# One layer, two gaps

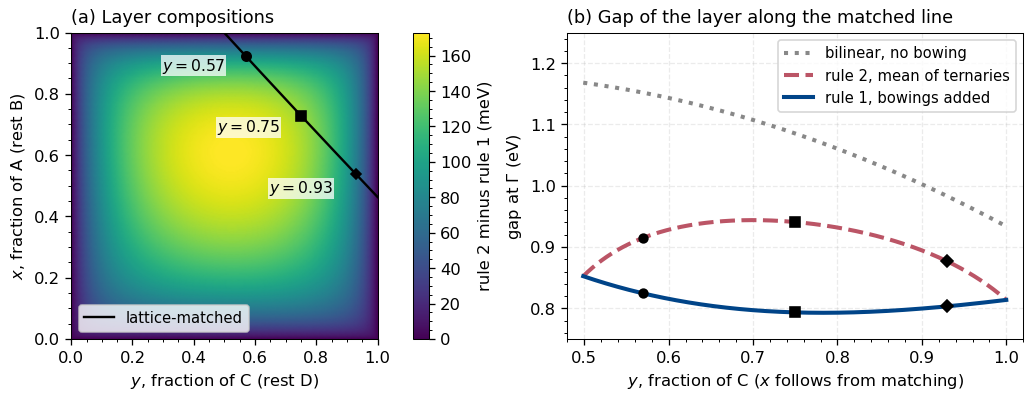

Model quaternary A$_x$B$_{1-x}$C$_y$D$_{1-y}$, gap interpolated from binary and ternary data, Γ valley only, miscibility gaps ignored. I'm following one layer as I retune its composition down the black line in (a), always matched to the substrate.

It starts on the top edge as a ternary with no B, and both rules give it the same gap. Then I let in some B. In (b) the blue curve goes down and the red one goes up. Same layer, same input data, and they disagree even about the direction. The dotted curve, which has no bowing, falls here, so the red rise must come from a bowing correction that *shrinks* as a second kind of mixing is added.

## Suspect: the averaging

Call the two bowing corrections $B_{AB}$ (A and B mixing) and $B_{CD}$ (C and D mixing). Rule 1 subtracts their sum from the dotted curve. Rule 2 averages the ternary gaps, which amounts to subtracting

$$\frac{x(1-x)\,B_{AB}+y(1-y)\,B_{CD}}{x(1-x)+y(1-y)}.$$

The first B atoms bring in a tiny $B_{AB}$, and its weight dilutes the large $B_{CD}$ that was already there. That would lift red.

Quick test at the squares, where $x\approx0.73$ and $y=0.75$:

- weights: $0.73\times0.27\approx0.197$ and $0.75\times0.25\approx0.188$, nearly equal
- so rule 2 should subtract about half of what rule 1 does
- dotted curve down to the lower square: $1.085-0.795=0.29$ eV
- prediction for red: $1.085-0.145=0.94$ eV

Checked against the upper square: it holds. I didn't need a single bowing parameter for this. Wherever the black line crosses $x=y$, just beside the square, the factor is exactly one half, whatever the bowings are. Better ternary data could change the size of the split there, but not that ratio.

Now back up the line to the circles, $x\approx0.92$, $y=0.57$. The weights are about 0.07 and 0.25, so the average leans heavily on $B_{CD}$, which is also most of the sum. Red should keep well over half of the full correction, and the upper circle does sit much nearer to its partner than to the dotted curve.

## What to grow

The squares are close to the widest split, but the circle composition asks a simpler question. Grow it, grow the B-free ternary at the start of the line, and compare their Γ gaps. Rule 1 says the gap has dropped by about 0.03 eV; read red for rule 2's answer. The *sign* of the shift is enough to tell the two rules apart.

On the right edge the layer runs out of D, only A/B mixing is left, and the curves meet again. Ternary measurements pin both ends of this trip and leave the middle open.

Run time: a run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
